Dear colleague,

For your contact to strained Si on SiGe I take a model of six independent parabolic valleys along the cube axes, with assumed masses $m_l=0.9\,m_e$ along each axis and $m_t=0.2\,m_e$ across it, so that $r=\sqrt{m_l/m_t}=2.12$. A uniform biaxial tension $e_\parallel$ in the (001) plane, with no stress along [001], gives $e_{zz}=-2(C_{12}/C_{11})e_\parallel$. Let each valley shift, apart from a common term, by $\Xi_u$ times the strain along its axis. The four in-plane valleys (the quartet, $v=4$) then lie above the two [001] valleys (the pair, $v=2$) by
\begin{equation}
\Delta=\Xi_u\,(1+2C_{12}/C_{11})\,e_\parallel .
\end{equation}
The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018), an assumed $\Xi_u=9$ eV and $e_\parallel=0.80\,\%$ give $\Delta=128$ meV. All results below are the model's.

\paragraph{The tunnelling mass.}
Write $W=M^{-1}$ for a valley's inverse mass tensor and $\mathbf k=\mathbf k_\parallel+k_n\mathbf n$ for the wave vector from its minimum, with $\mathbf n$ the unit normal. Take a flat interface that conserves $\mathbf k_\parallel$. Completing the square,
\begin{equation}
\frac{\hbar^2}{2}\,\mathbf k\cdot W\mathbf k=\frac{\hbar^2}{2m_n}\left(k_n+m_n\,\mathbf n\cdot W\mathbf k_\parallel\right)^2+\frac{\hbar^2}{2}\,\mathbf k_\parallel\cdot W_\parallel\mathbf k_\parallel ,\qquad \frac1{m_n}=\mathbf n\cdot M^{-1}\mathbf n ,
\end{equation}
with $W_\parallel=W-m_n(W\mathbf n)(W\mathbf n)^{\mathsf T}$. The last term is a conserved transverse energy. Under the barrier the bracket becomes $i\kappa$, and the real shift of $k_n$ contributes a phase, so $m_n$ is the tunnelling mass. Within the interface plane $\det W_\parallel=m_n\det W$. The $\mathbf k_\parallel$ area per unit transverse energy is therefore $2\pi m_s/\hbar^2$, with the supply mass $m_s=\sqrt{m_lm_t^2/m_n}$.

\paragraph{Scales.}
Take fully ionised donors of density $N$, permittivity $\varepsilon$ and the depletion approximation without image force. Across the depletion width $w$ the valley edge is $U_v+B(1-x/w)^2$, where $U_2=0$, $U_4=\Delta$, $B=q^2Nw^2/2\varepsilon$ and $q$ is the elementary charge. I hold the band bending $B$ fixed when doping, strain or temperature changes. The curvature $q^2N/\varepsilon$, $\hbar$ and $m_n$ combine into one energy,
\begin{equation}
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{\varepsilon}\;\mathbf n\cdot M^{-1}\mathbf n}\,.
\end{equation}
At normal energy $E=uB$ above $U_v$, I take the transmission $\mathcal T$ as 1 for $u>1$ and as the WKB exponential $\exp(-2\int\kappa\,dx)$ below. Integration gives
\begin{equation}
\mathcal T=e^{-By(u)/E_{00}},\qquad y(u)=s-u\operatorname{artanh}s,\qquad s=\sqrt{1-u}.
\end{equation}
Let the metal accept every $\mathbf k_\parallel$. Integrating over transverse energy gives the zero-bias conductance per area, spin included,
\begin{equation}\label{eq:G}
G_v=\frac{g_vq^2m_s}{2\pi^2\hbar^3}\,I_v,\qquad I_v=\int_0^\infty\frac{\mathcal T\,dE}{1+e^{(E+U_v-\mu)/k_BT}},
\end{equation}
with $g_2=2$ and $g_4=4$. Here I take $\mathbf n$ equally inclined to [100] and [010], as on the (001), (110) and (111) faces used below, so that the four valleys of the quartet share one $m_s$ and one $E_{00}$. Bulk neutrality fixes the Fermi level $\mu$:
\begin{equation}\label{eq:N}
N=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}\sum_v g_v\,\mathcal F_{1/2}\!\left(\frac{\mu-U_v}{k_BT}\right),
\end{equation}
where $m_d=(m_lm_t^2)^{1/3}$ and the Fermi--Dirac integral $\mathcal F_{1/2}$ includes the factor $1/\Gamma(3/2)$. The ratio $R=G_4/G_2$ thus depends on $\mathbf n$, $r$, $\Delta/k_BT$, $\mu/k_BT$ and
\begin{equation}
\beta=B/k_BT,\qquad \theta=E_{00}^{(2)}/k_BT ,
\end{equation}
where the superscript labels the valley family. I take $\beta\gg1$ throughout.

\paragraph{Splitting.}
When the contributing electrons lie many $k_BT$ above $\mu$, Boltzmann statistics apply and
\begin{equation}
R=e^{(\Delta^*-\Delta)/k_BT},
\end{equation}
with $\Delta^*$ independent of $\Delta$ and $\mu$. The quartet's share of the current, $R/(1+R)$, is $1-1/R+\dots$ well below the crossover $\Delta=\Delta^*$ and $R-R^2+\dots$ well above it. The switch has a width of order $k_BT$.

\paragraph{Orientation.}
If $\mathbf n$ makes an angle $\alpha$ with the valley axis, both $E_{00}$ and $m_s$ carry the factor
\begin{equation}
\sqrt{\cos^2\alpha+r^2\sin^2\alpha}\simeq
\begin{cases}
1+\tfrac12(r^2-1)\alpha^2, & r\alpha\ll1,\\
r\left[1-\tfrac12(1-r^{-2})\gamma^2\right], & \gamma=\pi/2-\alpha\ll1 .
\end{cases}
\end{equation}
The two terms under the root cross at $\tan\alpha=1/r$, or $\alpha=25.2^\circ$. On a (111) facet all six valleys have the same $\alpha$, so $\Delta^*=k_BT\ln2$. On a (110) sidewall the pair has $\alpha=\pi/2$ and the quartet $\pi/4$, so the pair has the larger $E_{00}$ and $m_s$, and $\Delta^*<k_BT\ln2$.

On (001), which I take from here on, the pair tunnels with $m_l$ and the quartet with $m_t$, so the lower barrier competes with the lighter mass. Now $E_{00}^{(4)}=rE_{00}^{(2)}$ and $R=2rI_4/I_2$. With Boltzmann statistics,
\begin{equation}
\Delta^*=k_BT\ln\frac{2rJ(r\theta)}{J(\theta)},\qquad J(\theta)=e^{-\beta}+\beta\int_0^1e^{-\beta[u+y(u)/\theta]}\,du .
\end{equation}

\paragraph{Light doping or high temperature.}
Near the barrier top $y\simeq2s^3/3$. With $z=\beta(1-u)$ and $\lambda=\theta\sqrt\beta$,
\begin{equation}
e^{\beta}J\simeq1+\int_0^\infty e^{\,z-2z^{3/2}/3\lambda}\,dz .
\end{equation}
For $r\lambda\ll1$ the integral is confined to small $z$ in both families. Setting $e^z\simeq1$ gives $\Gamma(5/3)(3\lambda/2)^{2/3}$ for it, and
\begin{equation}
\frac{\Delta^*}{k_BT}\simeq\ln2r+\Gamma(5/3)\left(r^{2/3}-1\right)\left(\frac{3\lambda}{2}\right)^{2/3}.
\end{equation}
This is thermionic emission: valley count and supply mass set the crossover, and tunnelling adds a term proportional to $N^{1/3}$. The regime ends at $\lambda\sim1$, where $\theta$ is still small.

\paragraph{Thermionic-field emission.}
Since $y'=-\operatorname{artanh}s$ and $y''=1/(2su)$, the integrand of $J$ peaks at $s=\tanh\theta$, that is $u=1/\cosh^2\theta$. Laplace's method gives
\begin{equation}
J\simeq\frac{\sqrt{4\pi\beta\theta\tanh\theta}}{\cosh\theta}\,\exp\!\left(-\beta\,\frac{\tanh\theta}{\theta}\right).
\end{equation}
The peak has variance $2su\theta/\beta$. It clears both ends of the interval in both families when $\lambda\gg1$ and $r\theta\cosh^2r\theta\ll\beta$. In this window
\begin{equation}\label{eq:star}
\Delta^*\simeq BD+k_BT\ln\!\left[2r\sqrt{\frac{r\tanh r\theta}{\tanh\theta}}\;\frac{\cosh\theta}{\cosh r\theta}\right],\qquad D=\frac{\tanh\theta}{\theta}-\frac{\tanh r\theta}{r\theta}.
\end{equation}
Expanding the hyperbolic tangents,
\begin{equation}
D\simeq
\begin{cases}
\tfrac13(r^2-1)\theta^2\left[1-\tfrac25(r^2+1)\theta^2\right], & r\theta\ll1,\\
\left(1-1/r-2e^{-2\theta}\right)/\theta, & \theta\gg1,\ (r-1)\theta\gg1 .
\end{cases}
\end{equation}
The term $BD$ grows as $N/T^2$ at small $\theta$ and falls as $T/\sqrt N$ at large $\theta$. For our $r$ the two branches meet in a maximum $D=0.307$ at $\theta=1.14$. Weak anisotropy gives $D\simeq(r-1)(\tanh\theta/\theta-1/\cosh^2\theta)$, while for $r\theta\gg1$ the advantage of the light mass saturates as $D\simeq\tanh\theta/\theta-1/(r\theta)$.

\paragraph{The cold, degenerate limit.}
At $T=0$ the occupation in Eq.~\eqref{eq:G} is a step, and $G_4$ vanishes until $\mu$ reaches $\Delta$. Filling the pair to that level takes
\begin{equation}
N_f=\frac{2}{3\pi^2}\left(\frac{2m_d\Delta}{\hbar^2}\right)^{3/2}\propto e_\parallel^{3/2}.
\end{equation}
Just above it, put $\delta=\mu-\Delta$. Integrating $\mathcal T$ with the small-$u$ form $y\simeq1-\tfrac12u\,[1+\ln(4/u)]$ gives
\begin{equation}
I_4\simeq\delta\,e^{-B/E_{00}^{(4)}}\left[1+\frac{\delta}{4E_{00}^{(4)}}\left(\ln\frac{4B}{\delta}+\frac32\right)\right],
\end{equation}
provided $\delta\ll B$ and the correction is small. To leading order $R=1$ at $\delta^*=I_2\,e^{B/E_{00}^{(4)}}/2r$, evaluated at $N_f$, provided $\delta^*$ is small against $\Delta$ and $E_{00}^{(2)}$.

\paragraph{Numbers.}
Take $T=300$ K, an assumed $B=0.6$ eV and the compiled $\varepsilon/\varepsilon_0=11.7$ (Ioffe Institute), which I keep at all temperatures. Numerical evaluation of Eqs.~\eqref{eq:G} and \eqref{eq:N} gives the following, with contact resistivity $\rho_c=1/(G_2+G_4)$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ (cm$^{-3}$) & $E_{00}^{(2)}$ (meV) & $E_{00}^{(4)}$ (meV) & $\mu$ (meV) & $R$ & $\rho_c$ ($\Omega\,$cm$^2$)\\
\hline
$10^{17}$ & $1.81$ & $3.84$ & $-118$ & $0.052$ & $3400$\\
$10^{18}$ & $5.72$ & $12.1$ & $-57.7$ & $0.18$ & $100$\\
$10^{19}$ & $18.1$ & $38.4$ & $10.0$ & $11$ & $0.020$\\
$10^{20}$ & $57.2$ & $121$ & $130$ & $7.8$ & $1.1 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}

The thermionic limit is $\Delta^*=k_BT\ln2r=37.4$ meV, below $\Delta$, so the pair carries most of the current at light doping. The Laplace window extends from $\lambda=1$ at $N=8.8 \times 10^{17}$ cm$^{-3}$ to $r\theta\cosh^2r\theta=\beta$ at $N=1.7 \times 10^{19}$ cm$^{-3}$, and closes before the maximum of $D$. Inside it, Eq.~\eqref{eq:star} puts the crossover to the quartet at $N=3.1 \times 10^{18}$ cm$^{-3}$, where the full integrals give $R=1.01$. At $N=10^{19}$ cm$^{-3}$ the same equation gives $\Delta^*=190$ meV, so you would need a strain of $1.2\,\%$ to restore equal shares.

Comparing $\Delta^*$ with $\Delta$ decides which family carries the current, so I plot $\Delta^*$ against $N$ on (001) at $T=300$ K and $B=0.6$ eV, with Boltzmann statistics. The result from the full integral $J$ follows the light-doping form at the lowest densities and the Laplace form, Eq.~\eqref{eq:star}, in the window between the vertical lines. The quartet takes over where the curve rises through the horizontal line $\Delta=128$ meV, near $N=3.1 \times 10^{18}$ cm$^{-3}$.

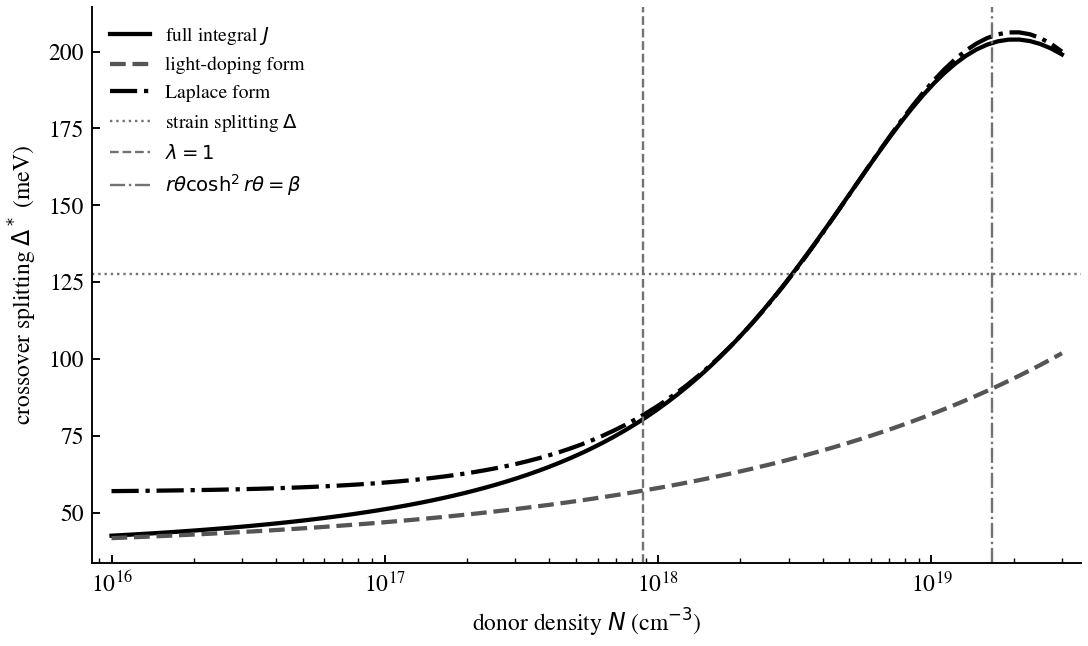

At $T=0$ the quartet starts to conduct at $N_f=7.9 \times 10^{19}$ cm$^{-3}$ and draws level with the pair at $\delta^*\simeq1.9$ meV, less than a twentieth of $\Delta$. A contact with $N=10^{19}$ cm$^{-3}$ lies above the warm crossover but below $N_f$. In this model, cooling it from $300$ K towards zero moves the current from the quartet to the pair and changes the dominant tunnelling mass from $m_t$ to $m_l$.